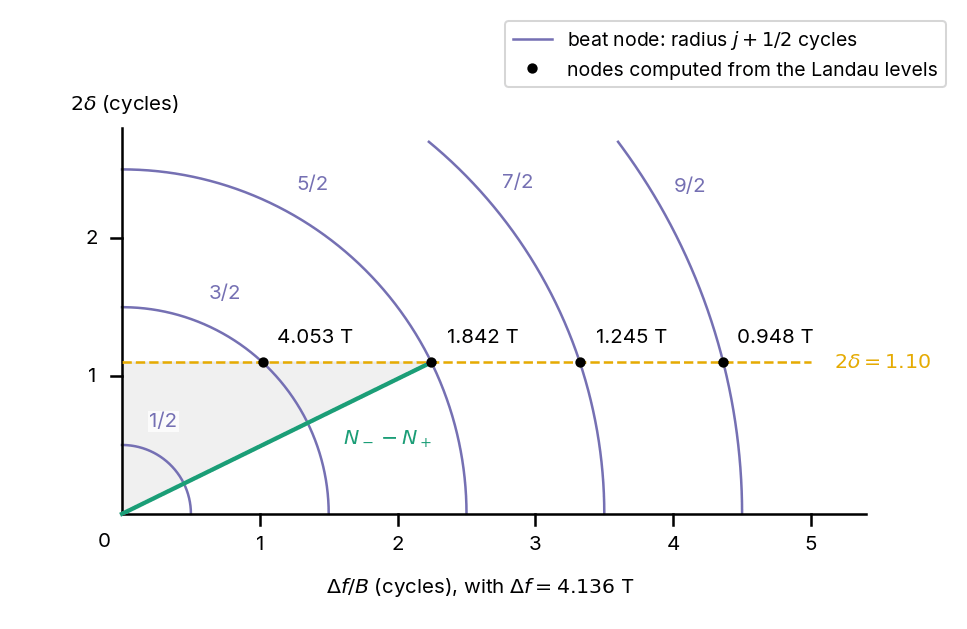

This diagram turns a beat pattern into a right triangle. Once you can read the triangle, you can predict the beat nodes of another sample with a ruler.

The system is a model two-dimensional electron gas with effective mass $m=0.05\,m_e$ (where $m_e$ is the free-electron mass) and $g$-factor $-4$. Rashba coupling, which ties an electron's spin to its direction of motion, splits the gas into two spin subbands with slightly different densities. In a perpendicular magnetic field $B$, each subband makes the resistance oscillate. The two oscillations drift in and out of step, so their sum beats. A node is a field where they nearly cancel.

**Step 1: read the axes as cycles**

Both axes measure how far the two oscillations are out of step, in cycles.

The horizontal part, $\Delta f/B$, comes from the density difference $\Delta n$. Each subband oscillates in $1/B$ with a frequency proportional to its density, and the frequencies differ by $\Delta f=h\,\Delta n/e$. Since $B$ is in the denominator, moving right means lowering the field.

The vertical part is

$$2\delta = 1-\frac{g\,m}{2m_e}.$$

This is the spacing, in units of the Landau-level spacing, between the two states that Rashba coupling mixes. They differ by one orbital quantum, which gives the 1, and by a spin flip, which gives the rest. The field cancels out, so the sample moves along a horizontal line as $B$ changes: the dashed one.

**Step 2: read the green length**

When two states are coupled, their original spacing and the coupling combine in squares to give the new spacing. The phase difference inherits that rule:

$$(N_--N_+)^2=\left(\frac{\Delta f}{B}\right)^2+(2\delta)^2.$$

Here $N_-$ and $N_+$ are the Landau-level numbers, treated as continuous, at which the lower and upper branches meet the Fermi energy. Their difference is the total phase difference in cycles. In the drawing it is the hypotenuse of the grey triangle, whose right angle sits on the vertical axis.

**Step 3: find the nodes**

Two equal oscillations cancel when they are a half-integer number of cycles apart. All points with the same total phase difference lie on a circle around the origin, so each purple arc is a cancellation condition. A node belongs wherever the dashed line cuts an arc.

Try it where the green line ends. Note which arc it touches, read the horizontal coordinate there, and divide 4.136 T by it. You should recover the field printed beside that dot, to within your reading error.

The black dots come from a separate numerical calculation of the Landau levels. Their height was set by the known $2\delta$, so the test is horizontal: do they fall on the arcs? Check all four.

Now look at the smallest arc. Its top lies below the dashed line, so they never meet. However strong the field, this gas has no node at half a cycle, and the first node met when coming down from high field already belongs to the next arc.

**Step 4: see when the short cut works**

Suppose you ignored the vertical part and took the whole phase difference to be $\Delta f/B$. You would then be placing each node at the foot of its arc, on the horizontal axis. Compare each foot with its dot. On the 3/2 arc the dot sits far to the left of the foot, at about 1.0, so the short cut overestimates $\Delta f$ by a factor of about $1.5/1.0=1.5$. On the 9/2 arc the error is only a few per cent.

The arcs explain why. For a large radius $r$, the horizontal gap between foot and dot is approximately $(2\delta)^2/(2r)$. The fixed vertical leg matters less and less as the horizontal one grows.

**Step 5: change the sample**

First, let stronger Rashba coupling double the density difference, with total density, mass and $g$ unchanged. Then $\Delta f$ doubles, but the dashed line and the arcs stay where they are. So do the crossings. Only the field labels change, and every one of them doubles: the node at 4.053 T moves to about 8.1 T. At fixed $2\delta$, all node fields scale with $\Delta f$, and their ratios stay the same.

Now take a case of your own. Keep the original densities and mass, but imagine a gas with $g=-24$. Where is its highest-field node?

1. Calculate the new $2\delta$.
2. Lay a ruler across the figure at that height.
3. Find the first arc it cuts, coming from the left.
4. Read the horizontal coordinate of the crossing and divide 4.136 T by it.

**Check your answer.** The new height is $2\delta=1+24(0.05)/2=1.60$, which clears the top of the 3/2 arc as well. The first crossing is therefore on the 5/2 arc, at

$$\frac{\Delta f}{B}=\sqrt{2.5^2-1.60^2}=1.92,$$

which gives $B=4.136/1.92\approx2.15$ T. A larger vertical leg has removed one node and pushed the next to a higher field than in the original gas.